\section*{Solution key: confined longitudinal modes of a three-layer polar well}

\subsection*{Problem}

A polar well lies between two polar barriers, in the manner of a cubic GaN well between AlN barriers. It is modelled by three layers $j=-1,0,1$ at $z=ja$, where $z$ is the growth direction. Layer $j$ vibrates optically along $z$ with amplitude $u_j$, and its polarisation $P_j$ is proportional to $u_j$. All amplitudes carry the factor $e^{i(qx-\omega t)}$ with $q>0$.

The premises of the model are as follows.
\begin{itemize}
\item The barriers do not take part in the vibration, so $u_{\pm2}=0$. The well width is the distance between these two planes, $d=4a$.
\item Well and barriers have the same background dielectric constant $\varepsilon$, and in-plane polarisation is set to zero.
\item Short-range forces couple nearest layers. A bulk longitudinal wave along $z$ with phase $\theta$ per layer has $\omega^2=\omega_L^2-\kappa(2-2\cos\theta)$, with $\kappa>0$.
\item Electrostatic coupling is kept to first order in $qa$.
\end{itemize}

The parameters are assumed: $\hbar\omega_L=$ 90 meV, $\hbar\omega_T=$ 70 meV, $\hbar\sqrt{\kappa}=$ 3 meV, $a=$ 0.25 nm and $q=$ 0.2 nm$^{-1}$. Here $\omega_T$ is the long-wave transverse frequency. The numerical results belong to this model.

\begin{enumerate}
\item[(a)] Set up the eigenvalue problem.
\item[(b)] Solve it, and take the limit in which electrostatic coupling dominates $\kappa$.
\item[(c)] Find the potentials of the confined modes and their boundary conditions.
\item[(d)] Extend the result to many layers and derive the Huang--Zhu potentials.
\item[(e)] Explain what happens to the $n=1$ mode, and evaluate the frequencies.
\item[(f)] Compare the three-layer model with the continuum result.
\end{enumerate}

\subsection*{(a) Eigenvalue problem}

A sheet at $z'$ with dipole moment $aP$ per area produces the potential
\begin{equation}
\phi(z)=\frac{aP}{2\varepsilon_0\varepsilon}\,\mathrm{sgn}(z-z')\,e^{-q|z-z'|}.
\end{equation}
It solves Laplace's equation away from the sheet and jumps by $aP/(\varepsilon_0\varepsilon)$ across it. The field $E_z=-d\phi/dz$ is
\begin{equation}
E_z(z)=-\frac{aP}{\varepsilon_0\varepsilon}\,\delta(z-z')+\frac{qaP}{2\varepsilon_0\varepsilon}\,e^{-q|z-z'|}.
\end{equation}
Spread over the layer thickness $a$, the delta function gives $-P_j/(\varepsilon_0\varepsilon)$ in the sheet's own layer. To first order in $qa$ the exponential becomes 1, and the field in layer $j$ is
\begin{equation}
E_j=-\frac{1}{\varepsilon_0\varepsilon}\Bigl[P_j-\frac{qa}{2}\sum_l P_l\Bigr].
\end{equation}
The first term is the field of a bulk longitudinal wave, which raises $\omega^2$ from $\omega_T^2$ to $\omega_L^2$. The second term has the opposite sign and is weighted by $qa/2$. Therefore
\begin{equation}
\omega^2u_j=\omega_L^2u_j-\kappa\sum_lK_{jl}u_l-\frac{qa}{2}(\omega_L^2-\omega_T^2)\sum_lu_l,
\end{equation}
\begin{equation}
K=\begin{pmatrix}2&-1&0\\-1&2&-1\\0&-1&2\end{pmatrix}.
\end{equation}
With the normalised uniform vector $e=(1,1,1)^T/\sqrt3$ and
\begin{equation}
\omega^2=\omega_L^2-\kappa\lambda,\qquad g=\frac{3qa}{2}\,\frac{\omega_L^2-\omega_T^2}{\kappa},
\end{equation}
the problem becomes
\begin{equation}
(K+g\,ee^T)\,u=\lambda u .
\end{equation}

\textbf{Check.} For $\kappa\to0$ the uniform pattern has $\omega^2=\omega_L^2-\frac{3qa}{2}(\omega_L^2-\omega_T^2)$. A dielectric slab of thickness $3a$ with $\varepsilon_w=\varepsilon(\omega^2-\omega_L^2)/(\omega^2-\omega_T^2)$ has an interface mode whose potential is $\sinh qz$ inside and decays outside. Continuity of $\phi$ and of the normal displacement field gives $\varepsilon_w=-\varepsilon t$ with $t=\tanh(3qa/2)$, hence
\begin{equation}
\omega^2=\omega_L^2-(\omega_L^2-\omega_T^2)\frac{t}{1+t}.
\end{equation}
Its first-order expansion in $qa$ is the frequency of the uniform pattern. The uniform pattern is therefore the interface mode of odd potential.

\subsection*{(b) Solution}

The matrix is symmetric under $j\to-j$. The antisymmetric pattern $(1,0,-1)$ is orthogonal to $e$, and
\begin{equation}
\lambda_2=2
\end{equation}
for every $g$. The symmetric patterns are spanned by $e$ and $f=(1,-2,1)^T/\sqrt6$. In this basis the matrix is
\begin{equation}
\begin{pmatrix}g+\frac23&\frac{\sqrt2}{3}\\[2pt]\frac{\sqrt2}{3}&\frac{10}{3}\end{pmatrix},
\end{equation}
with eigenvalues
\begin{equation}
\lambda_\pm=\frac12\left[4+g\pm\sqrt{\Bigl(g-\frac83\Bigr)^2+\frac89}\,\right].
\end{equation}
When electrostatic coupling dominates, $g\to\infty$, and
\begin{equation}
\lambda_-\to\frac{10}{3},\qquad \lambda_+-g\to\frac23 .
\end{equation}
The pattern of $\lambda_+$ tends to $e$, the interface mode. The other two patterns become
\begin{equation}
u^{(2)}=(1,0,-1),\qquad u^{(3)}=(1,-2,1).
\end{equation}
Both satisfy $\sum_ju_j=0$. The limit requires $\kappa\ll qa(\omega_L^2-\omega_T^2)$ together with $qa\ll1$.

\subsection*{(c) Potentials and boundary conditions}

Let $m=z/a$ take the half-integer values midway between layers. To leading order in $qa$, and in units that absorb the factor $aP_j/(\varepsilon_0\varepsilon u_j)$, the sheet potentials add up to
\begin{equation}
\phi_m=\frac12\Bigl(\sum_{j<m}u_j-\sum_{j>m}u_j\Bigr),\qquad \phi_{j+1/2}-\phi_{j-1/2}=u_j .
\end{equation}
The three patterns give:

\begin{center}
\begin{tabular}{lcccc}
pattern & $\phi_{-3/2}$ & $\phi_{-1/2}$ & $\phi_{1/2}$ & $\phi_{3/2}$\\ \hline
$(1,0,-1)$ & 0 & 1 & 1 & 0\\
$(1,-2,1)$ & 0 & 1 & $-1$ & 0\\
$(1,1,1)$ & $-3/2$ & $-1/2$ & $1/2$ & $3/2$
\end{tabular}
\end{center}

For the two confined modes $\phi_{\pm3/2}=0$. Because $u_{\pm2}=0$, also $\phi_{\pm5/2}=0$. These points lie on either side of the boundary $z=\pm d/2=\pm2a$, so both the mean and the difference of $\phi$ across the boundary vanish. This is the lattice form of $\Phi=0$ and $\Phi'=0$. The interface mode has a potential linear in $z$ inside the well and does not meet the condition.

The even potential can be written
\begin{equation}
\phi_m^{(2)}=\frac{1}{\sqrt2}\Bigl[\cos\frac{2\pi z}{d}+\cos\frac{\pi}{4}\Bigr],\qquad z=ma .
\end{equation}
For the odd potential, use the form $\sin\theta m+Cz/d$. Its zeros at $m=3/2$ and $m=5/2$ require $5\sin(3\theta/2)=3\sin(5\theta/2)$. After division by $\sin(\theta/2)$ this becomes
\begin{equation}
3\cos^2\theta-\cos\theta-2=0 .
\end{equation}
The root $\cos\theta=1$ gives a vanishing potential. The other root is
\begin{equation}
\cos\theta_3=-\frac23,\qquad C=\frac89\sqrt{\frac56},
\end{equation}
and the potential is
\begin{equation}
\phi_m^{(3)}=-\frac{9}{10}\sqrt{\frac65}\,\Bigl[\sin\theta_3m+C\frac{z}{d}\Bigr].
\end{equation}
The relation $\lambda=2-2\cos\theta_3=10/3$ reproduces the eigenvalue found in (b).

\subsection*{(d) Many layers and the continuum}

Take $M-1$ layers between the fixed planes, so that $d=Ma$, and let the electrostatic term again enforce $\sum_ju_j=0$. The confined modes make $u^TKu$ stationary at fixed $u^Tu$ under this constraint. With a Lagrange multiplier $\nu$,
\begin{equation}
Ku=\lambda u+\nu(1,\dots,1)^T .
\end{equation}
The eigenvalues of $K$ lie between 0 and 4, and so do the constrained values $\lambda$. One can therefore set $\lambda=2-2\cos\theta$ with real $\theta$, $0<\theta<\pi$. The solution $u_j$ is a trigonometric function plus a constant. Its running sum $\phi_m$ is $\cos\theta m+B$ when even and, up to a factor, $\sin\theta m+Cm/M$ when odd. In both cases $\phi$ must vanish at $m=(M-1)/2$ and $m=(M+1)/2$.

\textbf{Even potentials.} The difference of the two conditions is $\sin(M\theta/2)\sin(\theta/2)=0$. Hence $\theta=n\pi/M$ with $n=2,4,\dots$, and
\begin{equation}
\phi_m=\cos\frac{n\pi m}{M}-(-1)^{n/2}\cos\frac{n\pi}{2M}.
\end{equation}

\textbf{Odd potentials.} Eliminating $C$ gives the first relation below, and adding the two conditions gives the second:
\begin{equation}
\tan\frac{M\theta}{2}=M\tan\frac{\theta}{2},\qquad C=-2\sin\frac{M\theta}{2}\cos\frac{\theta}{2}.
\end{equation}
For $M=4$ these return $\cos\theta_3=-2/3$ and the value of $C$ in (c).

\textbf{Continuum.} Let $M\to\infty$ at fixed $d$ and fixed $n$, with $m/M=z/d$ and $M\theta=\mu\pi$. For $|z|\le d/2$ the potentials become
\begin{equation}
\Phi_n=\cos\frac{n\pi z}{d}-(-1)^{n/2},\qquad n=2,4,6,\dots
\end{equation}
\begin{equation}
\Phi_n=\sin\frac{\mu_n\pi z}{d}+C_n\frac{z}{d},\qquad n=3,5,7,\dots
\end{equation}
\begin{equation}
\tan\frac{\mu_n\pi}{2}=\frac{\mu_n\pi}{2},\qquad C_n=-2\sin\frac{\mu_n\pi}{2}.
\end{equation}
These are the Huang--Zhu potentials. Direct substitution shows that $\Phi_n$ and $\Phi_n'$ vanish at $z=\pm d/2$.

\textbf{Position of the roots.} Put $x=\mu\pi/2$. For $0<x<\pi/2$ one has $\tan x>x$, so there is no root and no odd mode with $n=1$. The root $x=0$ gives $\Phi=0$. The function $\tan x-x$ has derivative $\tan^2x\ge0$. On each interval $p\pi<x<p\pi+\pi/2$ with $p=1,2,\dots$ it rises from $-p\pi$ to $+\infty$ and has one zero. On the remaining intervals $\tan x$ is negative. There is thus one root with $n-1<\mu_n<n$ for each $n=3,5,\dots$; the first two are $\mu_3=$ 2.861 and $\mu_5=$ 4.918.

\textbf{Orthogonality.} The matrix $K$ is symmetric, and the multiplier terms drop out of scalar products because $\sum_ju_j=0$. Modes of different $\lambda$ are therefore orthogonal in $u$. In the continuum $u\propto\Phi'$, so
\begin{equation}
\int_{-d/2}^{d/2}\Phi_n'\,\Phi_{n'}'\,dz=0,\qquad n\ne n'.
\end{equation}

\subsection*{(e) The $n=1$ mode and the frequencies}

At $g=0$ the three patterns are $u_j\propto\sin[n\pi(j+2)/4]$ with $n=1,2,3$ and
\begin{equation}
\lambda=2-\sqrt2,\quad 2,\quad 2+\sqrt2 .
\end{equation}
The normalised $n=1$ pattern is $(1,\sqrt2,1)/2$. Its squared overlap with the interface pattern $e$ is
\begin{equation}
\frac{3+2\sqrt2}{6},
\end{equation}
which equals 0.971. The $n=2$ pattern has no overlap with $e$, and the $n=3$ pattern supplies the remaining 0.0286. The constraint $\sum_ju_j=0$ removes one mode from the list of three. The removed pattern $e$ is mainly the $n=1$ pattern, and in this sense the $n=1$ mode becomes the interface mode.

Followed continuously in $g$, the two symmetric branches exchange character. The branch $\lambda_-$ starts as $n=1$ and ends as the confined mode $u^{(3)}$; the branch $\lambda_+$ starts as $n=3$ and ends as the interface mode. The two diagonal elements in (b) coincide at $g=8/3$, where the separation of the branches has its minimum $2\sqrt2/3$. The branch $\lambda_-$ passes $\lambda_2=2$ at $g=3/2$. For larger $g$ the confined $n=3$ mode lies below the $n=2$ mode in frequency.

The plot below shows the three eigenvalues of the three-layer model against $g$; a larger $\lambda$ means a lower frequency. The branch $\lambda_-$ crosses the constant $\lambda_2$ and levels off towards $10/3$, while $\lambda_+$ turns upwards and keeps rising as the interface mode. The two symmetric branches do not cross and come closest at the vertical line $g=8/3$.

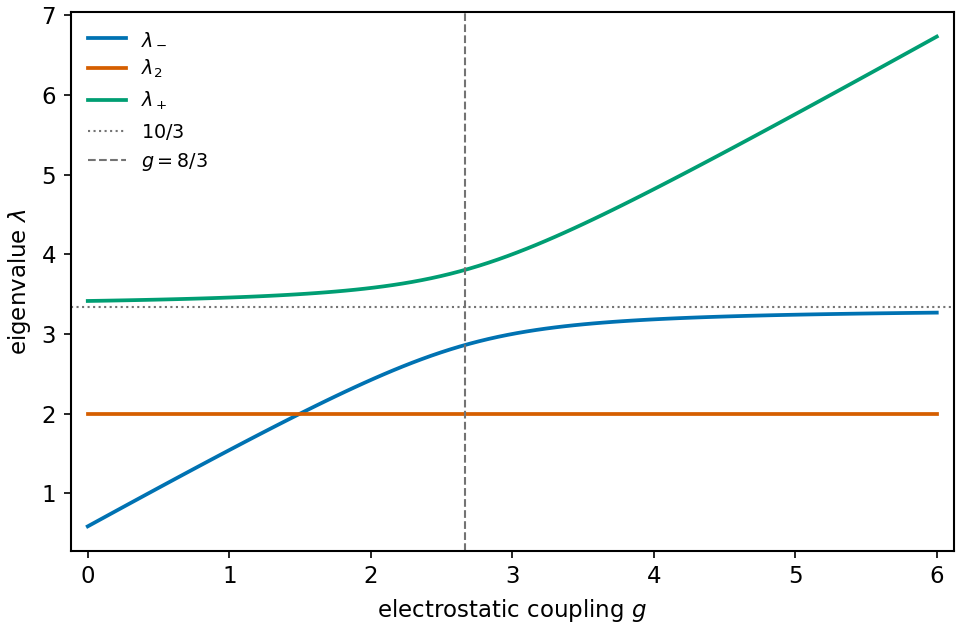

The assumed parameters give $d=$ 1.00 nm and $g=$ 26.7. The mode energies are:

\begin{center}
\begin{tabular}{lccc}
mode & $\lambda$ & $\hbar\omega$ (meV) & $\hbar\omega$ (meV) with $\sum_ju_j=0$\\ \hline
confined, $n=2$ & 2 & 89.900 & 89.900\\
confined, $n=3$ & 3.324 & 89.834 & 89.833\\
interface & 27.34 & 88.622 & excluded
\end{tabular}
\end{center}

The remaining weight of $e$ in the confined $n=3$ mode follows from the second row of the two-by-two matrix:
\begin{equation}
w=\frac{y^2}{1+y^2},\qquad y=\frac{3}{\sqrt2}\Bigl(\lambda_--\frac{10}{3}\Bigr).
\end{equation}
Its value is 3.85 × 10⁻⁴, and it tends to zero for $g\to\infty$.

\subsection*{(f) Comparison with the continuum}

The table lists the constant term of $\Phi_2$ and the two parameters of $\Phi_3$ for $g\to\infty$. The lattice values follow from the relations in (d), with $\mu_3=M\theta_3/\pi$.

\begin{center}
\begin{tabular}{lccc}
$M$ & constant in $\Phi_2$ & $\mu_3$ & $C_3$\\ \hline
4 (three layers) & 0.7071 & 2.929 & 0.8114\\
8 & 0.9239 & 2.876 & 1.658\\
16 & 0.9808 & 2.864 & 1.878\\
$\infty$ (Huang--Zhu) & 1 & 2.861 & 1.952
\end{tabular}
\end{center}

The wave number of $\Phi_2$ is $2\pi/d$ in every row. For $\Phi_3$, $\mu_3$ falls and $C_3$ rises along the table towards the continuum values. The three-layer well already has the structure of the general result: the potential and its difference vanish at both boundaries, the even mode has an integer index, the odd mode has a non-integer $\mu_3$ between 2 and 3 with a linear term, and the uniform pattern is split off as the interface mode.